**The result.** In a given surface configuration, let independent events $i$ have constant rates $k_i$ with total $K=\sum_i k_i>0$. The next event occurs after $\tau=-\ln(u)/K$, with $u$ uniform on $(0,1)$. It is event $i$ with probability $k_i/K$, independently of $\tau$.

**On "rate".** A rate $k_i$ means that event $i$, if it has not yet occurred, occurs in the next $\mathrm dt$ with probability $k_i\,\mathrm dt$. Its survival probability $S_i$ obeys $\mathrm dS_i/\mathrm dt=-k_iS_i$ with $S_i(0)=1$, so $S_i=e^{-k_it}$.

**On "independently of $\tau$".** Event $i$ comes first, and later than $t$, if it occurs at some $s>t$ while all others survive to $s$:

$$P(\tau>t,\,i)=\int_t^\infty k_i e^{-k_is}\prod_{j\ne i}e^{-k_js}\,\mathrm ds=\frac{k_i}{K}\,e^{-Kt}.$$

The product form is the independence. Summing over $i$ leaves $P(\tau>t)=e^{-Kt}$.

**On the logarithm.** The condition $-\ln(u)/K>t$ is the same as $u<e^{-Kt}$, which has probability $e^{-Kt}$. The mean of $-\ln u$ is 1, so the mean wait is $1/K$.

**On the setting.** Take a model of two H atoms on Si(001), all other sites being blocked. One atom stays on its dimer. The other sits on the neighbouring dimer (configuration A) or on the free Si atom of the same dimer (configuration B). The events are:

- A → B, pairing, rate $k_p$
- B → A, separation, rate $k_s$
- B → desorbed H₂, rate $k_d$

Hence $K_A=k_p$ and $K_B=k_s+k_d$. The mean time from A to desorption is sought.

**Wrong attempt: its result is false.**

1. In A, draw $\tau=-\ln(u)/k_p$, advance the clock by $\tau$ and pair the atoms.
2. In B, advance the clock by the same $\tau$, then choose desorption with probability $q=k_d/(k_s+k_d)$, otherwise separation.
3. After a separation, repeat both moves with the same $\tau$.

Each visit to B ends in desorption with probability $q$, so the mean number of visits is $1/q$ and the mean number of moves is $2/q$. The choices are independent of $\tau$, so the means multiply:

$$T_\text{false}=\frac{2}{q}\,\frac1{k_p}=\frac{2(k_s+k_d)}{k_pk_d}.$$

**The symptom.** Let $k_p\to\infty$ at fixed $k_s$ and $k_d$. Then $T_\text{false}\to0$: the pair desorbs at once, however small $k_d$ is. Yet a visit to B lasts $1/K_B$ on average, and there are $K_B/k_d$ visits on average. Since durations and choices are independent, the mean total time in B is $1/k_d$, and the mean desorption time cannot be shorter.

**The faulty line.** It is step 2, "advance the clock by the same $\tau$". That $\tau$ has the survival probability $e^{-k_pt}$ of configuration A, whereas B requires $e^{-(k_s+k_d)t}$. Step 3 repeats the fault.

**On a half-repair.** Suppose $K$ is updated but the old $u$ is kept. The first two waits then add up to $-\ln(u)\,(1/K_A+1/K_B)$. The mean is right, but since $-\ln u$ has variance 1, the variance is $(1/K_A+1/K_B)^2$. Independent waits give $1/K_A^2+1/K_B^2$, so the excess is $2/(K_AK_B)$. Each new configuration therefore needs its own $K$ and a fresh $u$.

**The mended derivation.** Let $T_A$ and $T_B$ be the mean times to desorption from A and B. With a new wait after every move,

$$T_A=\frac1{k_p}+T_B,\qquad T_B=\frac1{k_s+k_d}+\frac{k_s}{k_s+k_d}\,T_A.$$

Inserting the second equation in the first and multiplying by $k_s+k_d$ gives $k_dT_A=(k_s+k_d)/k_p+1$, hence

$$T_A=\frac{k_p+k_s+k_d}{k_pk_d}.$$

For $k_p\to\infty$ this tends to $1/k_d$, in agreement with the bound.

**The size of the error.** The ratio is

$$\frac{T_\text{false}}{T_A}=\frac{2(k_s+k_d)}{k_p+k_s+k_d}.$$

The false mean is too short when $K_B<K_A$, too long when $K_B>K_A$, and right when they are equal.

For numbers, set each rate to $\nu e^{-E/k_BT}$ at 700 K, with assumed prefactors $\nu$ and barriers $E$:

| Event | Assumed $\nu$ (s⁻¹) | Assumed $E$ (eV) | Resulting rate (s⁻¹) |
|---|---|---|---|
| Pairing | 10¹³ | 1.6 | 30.2 |
| Separation | 10¹³ | 1.9 | 0.209 |
| Desorption | 10¹⁵ | 2.5 | 0.00100 |

The wrong attempt gives 13.9 s and the mended derivation 1010 s. In this model the old waiting time makes the mean desorption time too short by a factor of 72.4. The false value also lies below the bound $1/k_d$, which is 998 s, so the symptom shows at these rates without taking a limit.

How does the error change with the pairing rate? The plot shows both mean times against $k_p$, with $k_s$ fixed at 0.209 s⁻¹ and $k_d$ at 0.00100 s⁻¹. The curves cross at $k_p=k_s+k_d$; to the right of the crossing the mended mean levels off towards $1/k_d$, while the false one keeps falling and passes below this bound.

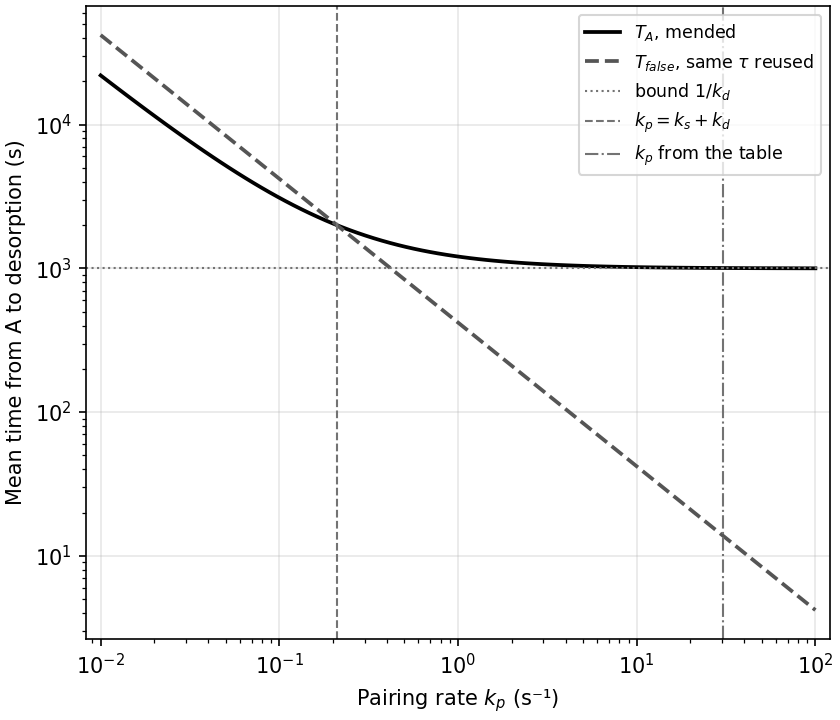

